\section*{Surface-potential dip under a finite charge packet}

\subsection*{Question}

A thin semiconductor film forms the channel of a charge-trap memory cell. A gate controls it through an insulator that contains a charge-storage layer. Electrons are stored in a packet of width $w$ along the channel, and they shift the local flat-band voltage by $D$.

\begin{enumerate}
\item[(a)] Find the flat-band shift $D$ and the equation for the surface potential along the channel. [6 marks]
\item[(b)] Find the lowering of the surface potential at the centre of the packet, far from the junctions. [7 marks]
\item[(c)] Find the correction due to junctions at finite distances. [4 marks]
\item[(d)] Evaluate the result for a packet 15 nm wide. [3 marks]
\end{enumerate}

\subsection*{Premises and conventions}

SI units are used, and $q>0$ is the elementary charge. The coordinate $x$ runs along the channel, with $x=0$ at the centre of the packet. The coordinate $y$ points from the gate into the film. The film occupies $0<y<t_s$ and the insulator $-t_i<y<0$. Their absolute permittivities $\varepsilon_s$ and $\varepsilon_i$ are uniform. Nothing varies in the third direction.

\begin{enumerate}
\item The channel is in subthreshold: mobile charge is left out of Poisson's equation, both with and without the packet. The film may hold a uniform fixed charge density $\rho$, which the packet does not change.
\item There is no body coupling: the normal electric field vanishes at the back face $y=t_s$.
\item The field in the insulator is directed along $y$ at each $x$.
\item The channel is quasi-two-dimensional: the thickness average of the film potential has the same second derivative in $x$ as the surface potential $\phi(x)$ at $y=0$.
\item The packet is a sheet of $N$ electrons per unit area, uniform over $|x|<w/2$ and absent elsewhere. It lies in the insulator at distance $d$ from the gate. The interface at $y=0$ carries no sheet charge.
\item The contacts fix the surface potential at the two junctions, so the packet does not change it there.
\end{enumerate}

The gate voltage is $V_G$, and $V_0$ is the constant flat-band voltage without stored charge. The potential difference across the insulator is therefore $V_G-V_0-\phi$.

\subsection*{Solution to (a): the channel equation}

\textbf{Flat-band shift.} Let $P_1$ be the displacement along $+y$ between the gate and the stored sheet, and $P_2$ the displacement between the sheet and the film. Gauss's law at a sheet of charge density $\sigma$ gives $P_2=P_1+\sigma$. The potential difference is the sum of the contributions from the two parts:
\begin{equation}
V_G-V_0-\phi=\frac{P_1d+P_2(t_i-d)}{\varepsilon_i}
=\frac{P_2t_i-\sigma d}{\varepsilon_i}.
\end{equation}
With $C_i=\varepsilon_i/t_i$, solving for $P_2$ gives
\begin{equation}
P_2=C_i\left[V_G-V_{FB}(x)-\phi\right],\qquad
V_{FB}(x)=V_0-\frac{\sigma(x)d}{\varepsilon_i}.
\label{eq:front}
\end{equation}
Inside the packet $\sigma=-qN$, and outside it $\sigma=0$. Hence the flat-band voltage rises inside the packet by
\begin{equation}
D=\frac{qNd}{\varepsilon_i}>0 .
\label{eq:shift}
\end{equation}

\textbf{Balance across the film.} Let $\Phi(x,y)$ be the potential in the film, so that $\phi(x)=\Phi(x,0)$. Poisson's equation is
\begin{equation}
\varepsilon_s\left(\frac{\partial^2\Phi}{\partial x^2}
+\frac{\partial^2\Phi}{\partial y^2}\right)=-\rho .
\end{equation}
Integration from $y=0$ to $y=t_s$, with premise 4 for the first term, gives
\begin{equation}
\varepsilon_st_s\phi''+\varepsilon_s
\left.\frac{\partial\Phi}{\partial y}\right|_{t_s}
-\varepsilon_s\left.\frac{\partial\Phi}{\partial y}\right|_{0}
=-\rho t_s .
\end{equation}
The second term vanishes by premise 2. The displacement is continuous at the uncharged front interface, so $-\varepsilon_s\,\partial\Phi/\partial y|_0=P_2$. Inserting \eqref{eq:front} and dividing by $C_i$ yields
\begin{equation}
\lambda^2\phi''-\phi+V_G-V_{FB}(x)+\frac{\rho t_s}{C_i}=0,
\qquad
\lambda=\sqrt{\frac{\varepsilon_st_st_i}{\varepsilon_i}} .
\label{eq:channel}
\end{equation}
The length $\lambda$ is the natural length of the channel.

\textbf{Equation for the dip.} Let $\phi_0(x)$ be the surface potential without the packet, at the same terminal voltages. Define the dip as $\delta=\phi_0-\phi$, which is positive where the packet lowers the potential. Subtracting \eqref{eq:channel} from the same equation for $\phi_0$ removes $V_G$, $V_0$ and $\rho$:
\begin{equation}
\lambda^2\delta''-\delta+S(x)=0,\qquad
S(x)=\begin{cases}D,&|x|<w/2,\\0,&|x|>w/2.\end{cases}
\label{eq:dip}
\end{equation}

\subsection*{Solution to (b): the dip far from the junctions}

Far from the junctions means the limit in which both junction distances tend to infinity. The dip must then stay bounded on the whole line.

\textbf{Uniqueness and symmetry.} The difference of two bounded solutions obeys $\lambda^2u''=u$. It is a combination of $e^{x/\lambda}$ and $e^{-x/\lambda}$, and boundedness on both sides forces both coefficients to vanish. The bounded solution is therefore unique. Since $S(x)$ is even, $\delta(-x)$ is also a bounded solution, and uniqueness gives $\delta(-x)=\delta(x)$.

\textbf{General form.} Inside the packet, a particular solution is $\delta=D$, and the even homogeneous solution is $\cosh(x/\lambda)$. Outside, the decaying exponential remains. Hence
\begin{equation}
\delta(x)=
\begin{cases}
D-A\cosh(x/\lambda),&|x|\le w/2,\\
B\,e^{-|x|/\lambda},&|x|\ge w/2.
\end{cases}
\end{equation}

\textbf{Matching.} The source $S$ has a finite jump at each edge, so $\delta''$ is finite there, and both $\delta$ and $\delta'$ are continuous. With $s=w/(2\lambda)$, the conditions at $x=w/2$ are
\begin{align}
D-A\cosh s&=B e^{-s},\\
A\sinh s&=B e^{-s}.
\end{align}
Equating the two left-hand sides gives $D=A(\cosh s+\sinh s)=Ae^s$. Therefore
\begin{equation}
A=De^{-s},\qquad B=D\sinh s .
\end{equation}
The complete profile is
\begin{equation}
\delta(x)=
\begin{cases}
D\left[1-e^{-w/(2\lambda)}\cosh(x/\lambda)\right],&|x|\le w/2,\\[2pt]
D\sinh\!\left(\dfrac{w}{2\lambda}\right)e^{-|x|/\lambda},&|x|\ge w/2.
\end{cases}
\label{eq:profile}
\end{equation}
At the centre, $\cosh 0=1$, which gives the required result:
\begin{equation}
\boxed{\;\delta(0)=D\left[1-\exp\!\left(-\frac{w}{2\lambda}\right)\right]\;}
\label{eq:result}
\end{equation}
The profile decreases as $|x|$ grows, both inside and outside the packet. The centre is therefore the point of the largest dip.

\textbf{Check by superposition.} For a source $S(x)=\delta_{\mathrm D}(x-x')$, where $\delta_{\mathrm D}$ is the Dirac delta function, the bounded response is $e^{-|x-x'|/\lambda}/(2\lambda)$. Its slope jumps by $-1/\lambda^2$ at $x'$, as \eqref{eq:dip} requires. Adding the responses over the packet gives
\begin{equation}
\delta(0)=\frac{D}{2\lambda}\int_{-w/2}^{w/2}e^{-|x'|/\lambda}\,dx'
=\frac{D}{\lambda}\int_0^{w/2}e^{-x'/\lambda}\,dx'
=D\left(1-e^{-w/(2\lambda)}\right).
\end{equation}
The half-width $w/2$ enters the exponent because each edge lies at that distance from the centre.

\textbf{Check by area.} Integrating \eqref{eq:dip} over the whole line removes the derivative term, since $\delta'$ vanishes at both ends. This leaves
\begin{equation}
\int_{-\infty}^{\infty}\delta(x)\,dx=Dw .
\end{equation}
In the profile \eqref{eq:profile}, the inner region contributes $Dw-2D\lambda e^{-s}\sinh s$ and the two outer regions contribute $2D\lambda e^{-s}\sinh s$. Their sum is $Dw$. The channel spreads the dip beyond the packet while preserving its area.

\textbf{Limits.} For $w/\lambda\to\infty$ the dip tends to the full shift $D$. For $w/\lambda\to0$ expansion of the exponential gives $\delta(0)\to Dw/(2\lambda)$ to first order in $w/\lambda$. The dip reaches $D/2$ at the width
\begin{equation}
w_{1/2}=2\lambda\ln2 .
\label{eq:half}
\end{equation}

\subsection*{Solution to (c): junctions at finite distances}

Let the junctions lie at $x=-L_1$ and $x=L_2$, with both distances larger than $w/2$. By premise 6 the dip vanishes at both points. Write the finite-channel dip as $\delta_L(x)=\delta(x)-c(x)$, with $\delta$ from \eqref{eq:profile}. Then $c$ obeys $\lambda^2c''=c$ and equals $\delta$ at the junctions:
\begin{equation}
c(x)=\frac{\delta(-L_1)\sinh\dfrac{L_2-x}{\lambda}
+\delta(L_2)\sinh\dfrac{L_1+x}{\lambda}}
{\sinh\dfrac{L_1+L_2}{\lambda}} .
\end{equation}
With $\ell_1=L_1/\lambda$ and $\ell_2=L_2/\lambda$, the value at the centre is
\begin{equation}
c(0)=D\sinh s\;
\frac{e^{-\ell_1}\sinh\ell_2+e^{-\ell_2}\sinh\ell_1}
{\sinh(\ell_1+\ell_2)} .
\label{eq:corr}
\end{equation}
This is positive, so the junctions reduce the dip. To bound it, use the identity
\begin{equation}
\sinh(\ell_1+\ell_2)=e^{\ell_1}\sinh\ell_2+e^{-\ell_2}\sinh\ell_1 .
\end{equation}
Both terms on the right are positive, so $\sinh\ell_2/\sinh(\ell_1+\ell_2)<e^{-\ell_1}$. Exchanging the indices gives the companion inequality. Hence
\begin{equation}
0<c(0)<D\sinh s\left(e^{-2\ell_1}+e^{-2\ell_2}\right).
\end{equation}
At fixed $w$ and $\lambda$ the correction vanishes when both distances tend to infinity, which confirms \eqref{eq:result} as the far-junction limit. For a packet midway between the junctions, $\ell_1=\ell_2=\ell$, and \eqref{eq:corr} becomes
\begin{equation}
c(0)=D\sinh s\;\frac{e^{-\ell}}{\cosh\ell}.
\label{eq:mid}
\end{equation}

\subsection*{Solution to (d): a packet 15 nm wide}

The cell is a model system. Its assumed parameters are a film thickness $t_s=8$~nm, an insulator thickness $t_i=12$~nm, and relative permittivities of 12 for the film and 4 for the insulator. The stored sheet has an assumed density $N=0.03$~nm$^{-2}$ and lies at an assumed distance $d=7$~nm from the gate. The packet is midway between junctions at an assumed distance of 60~nm on each side.

The natural length from \eqref{eq:channel} and the flat-band shift from \eqref{eq:shift} are
\begin{equation}
\lambda=17.0~\mathrm{nm},\qquad
D=0.950~\mathrm{V}.
\end{equation}
The exponent is $w/(2\lambda)=0.442$, and \eqref{eq:result} gives
\begin{equation}
\delta(0)=D\left(1-e^{-0.442}\right)=339~\mathrm{mV}.
\end{equation}
This is a fraction 0.357 of the flat-band shift. The fraction is below one half because the packet is narrower than $w_{1/2}=23.5$~nm from \eqref{eq:half}.

The central dip $\delta(0)$ from \eqref{eq:result}, with the junctions far away, is plotted against the packet width $w$ at fixed $\lambda=17.0$~nm and $D=0.950$~V. It rises almost linearly for narrow packets, reaches $D/2$ at $w_{1/2}$, and then levels off towards the full shift $D$.

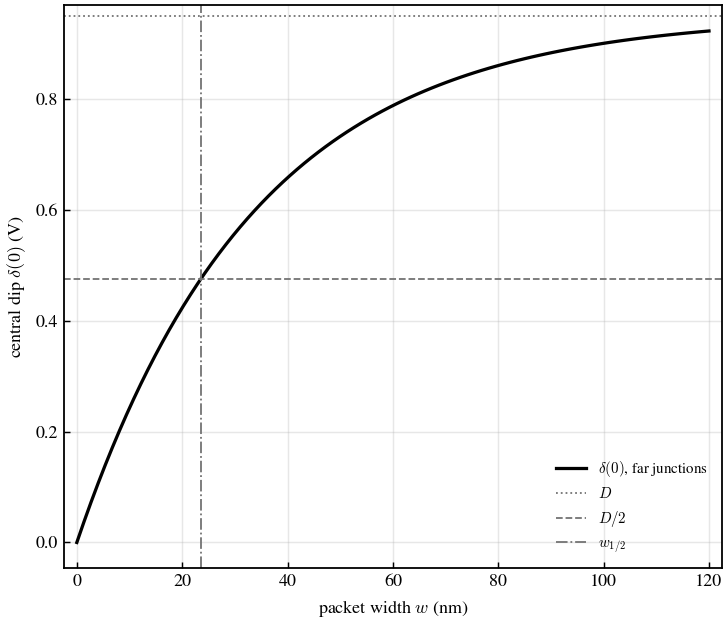

The junction correction \eqref{eq:mid} is 0.736~mV, less than one hundredth of the dip. In this model cell, the packet therefore lowers the surface potential at its centre by 339~mV once the junctions are included.